# Saturation density of nuclei set by exclusion zones

## Premises

- Potential step at $t=0$; still electrolyte, ion concentration $c$, diffusivity $D$; metal molar volume $V_m$; $\varepsilon=cV_m\ll1$.
- Random sites, density $N_0$, activate at rate $A$ each; $J=AN_0$.
- Nuclei are hemispheres with zero surface concentration.
- A nucleus's exclusion zone is the area that draws its intake under the Cottrell flux $c(D/\pi t)^{1/2}$. Nothing nucleates inside zones.
- Zones of all activations, suppressed ones included, overlap randomly: extended coverage $\theta$ leaves a free fraction $e^{-\theta}$.

## Dimensions

The final density obeys $N_s/N_0=n(DN_0/A,\varepsilon)$. If $A$ and $N_0$ enter through $J$ alone, $N_s=(J/D)^{1/2}\phi(\varepsilon)$.

## Reduction to one parameter

Quasi-steady intake $2\pi Dcr$ gives radius $r=(2\varepsilon D\tau)^{1/2}$ at age $\tau$. The zone area is therefore $\pi kD(t\tau)^{1/2}$, with $k=(8\pi\varepsilon)^{1/2}$.

Sum over birth times $st$, with $x=At$ and $k'=4k/3$:

$$\theta=b\,h(x),\qquad b=\frac{\pi k'DN_0}{2A},$$

$$h=\tfrac32x^2\int_0^1e^{-xs}\sqrt{1-s}\,ds=x^2\,{}_1F_1(1;\tfrac52;-x).$$

Integrating $dN/dt=Je^{-x-\theta}$:

$$n=\int_0^\infty e^{-x-bh(x)}\,dx.$$

## Large $b$: zones limit

Slow activation or many sites. Here $x\sim b^{-1/2}$ and $h=x^2-\tfrac25x^3+\dots$, so

$$n\simeq\int_0^\infty e^{-bx^2}\left(1-x+\tfrac25bx^3\right)dx=\sqrt{\frac{\pi}{4b}}-\frac{3}{10b}.$$

Site depletion contributes $-1/(2b)$; slowed coverage returns $1/(5b)$. The leading term gives

$$\boxed{N_s\simeq\left(\frac{AN_0}{2k'D}\right)^{1/2}}$$

The spacing $\ell=N_s^{-1/2}$ scales as $J^{-1/4}D^{1/4}c^{1/8}$. Halving it takes $2^4$ times the rate, or $2^8$ times less concentration at fixed $J$.

## Small $b$: sites limit

Expand $e^{-bh}$ and integrate over $x$ first:

$$n\simeq1-Cb,\qquad C=3\int_0^1\frac{\sqrt{1-s}}{(1+s)^3}\,ds=\frac98-\frac{3\ln(1+\sqrt2)}{8\sqrt2}.$$

Thus $C$ = 0.891, and $N_s\to N_0$ independently of $A$, $D$ and $c$.

## Crossover and bounds

The leading terms meet at $b=\pi/4$, that is $A_c=2k'DN_0$, where $n$ = 0.653.

Put $z=1-e^{-x}$. Both factors under the integral in $h$ decrease, so Chebyshev's integral inequality gives $h\ge xz\ge z^2$. Hence

$$n\le\int_0^1e^{-bz^2}dz<\min\left(1,\sqrt{\pi/4b}\right).$$

Both leading terms are upper bounds.

The plot below shows $n$ against $b$, from the full integral, with the Chebyshev bound and the smaller of the two leading terms above it. The density passes smoothly from the sites limit $n\to1$ at small $b$ to the zones limit $n\simeq\sqrt{\pi/4b}$ at large $b$. The leading terms are worst where they meet, at $b=\pi/4$: there $n$ lies 35 % below them.

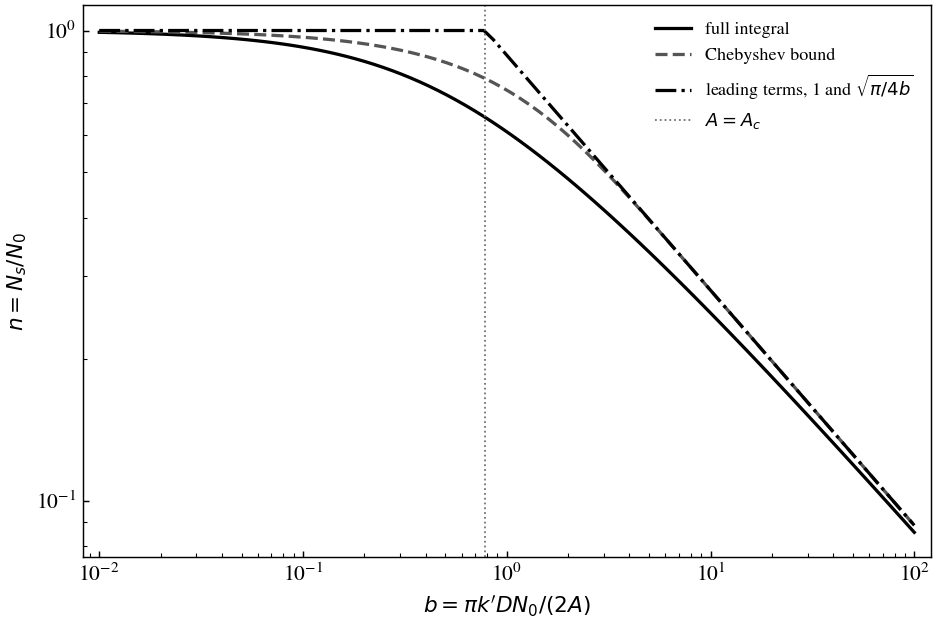

## Correction in $\varepsilon$

For an isolated nucleus with $r=2\lambda\sqrt{D\tau}$, pure diffusion gives the profile $c[1-f(\eta)/f(\lambda)]$ at distance $\rho$, where $\eta=\rho/(2\sqrt{D\tau})$ and $f=e^{-\eta^2}/\eta-\sqrt\pi\,\mathrm{erfc}\,\eta$. Mass balance at the surface requires

$$\varepsilon=2\lambda^3e^{\lambda^2}f(\lambda)\simeq2\lambda^2(1-\sqrt\pi\,\lambda).$$

So $\lambda\simeq(\varepsilon/2)^{1/2}(1+k/8)$. Intake scales as $\lambda^3$: $k$ becomes $k(1+3k/8)$, and the zone-limited $N_s$ falls by the fraction $3k/16$.

## Model of Cu on TaN

Assumed: $c$ = 50 mol/m³, $D$ = 5 × 10⁻⁶ cm²/s, $V_m$ = 7 cm³/mol, $N_0$ = 1 × 10¹¹ cm⁻², and the rates $A$ tabulated. The results are the model's.

Then $k'$ = 0.125, $A_c$ = 1.25 × 10⁵ s⁻¹, and $3k/16$ = 1.8 %. To leading order in $\varepsilon$:

| $A$ (s⁻¹) | $b$ | $n$, integral | $n$, two terms | $\ell$ (nm) |
|---|---|---|---|---|
| 10² | 982 | 0.0280 | 0.0280 (large $b$) | 189 |
| 10⁴ | 9.82 | 0.253 | 0.252 (large $b$) | 62.9 |
| 10⁶ | 0.0982 | 0.923 | 0.912 (small $b$) | 32.9 |

A dense first layer with $\ell\le\ell_*$ = 50 nm must satisfy both bounds:

- $N_0>\ell_*^{-2}$ = 4.0 × 10¹⁰ cm⁻²;
- $J>2k'D/\ell_*^4$ = 2.0 × 10¹⁵ cm⁻² s⁻¹, here $A$ > 2.0 × 10⁴ s⁻¹.

Raising $A$ beyond $A_c$ shrinks $\ell$ from 39.1 nm toward the floor $N_0^{-1/2}$ = 31.6 nm. A finer layer needs more sites.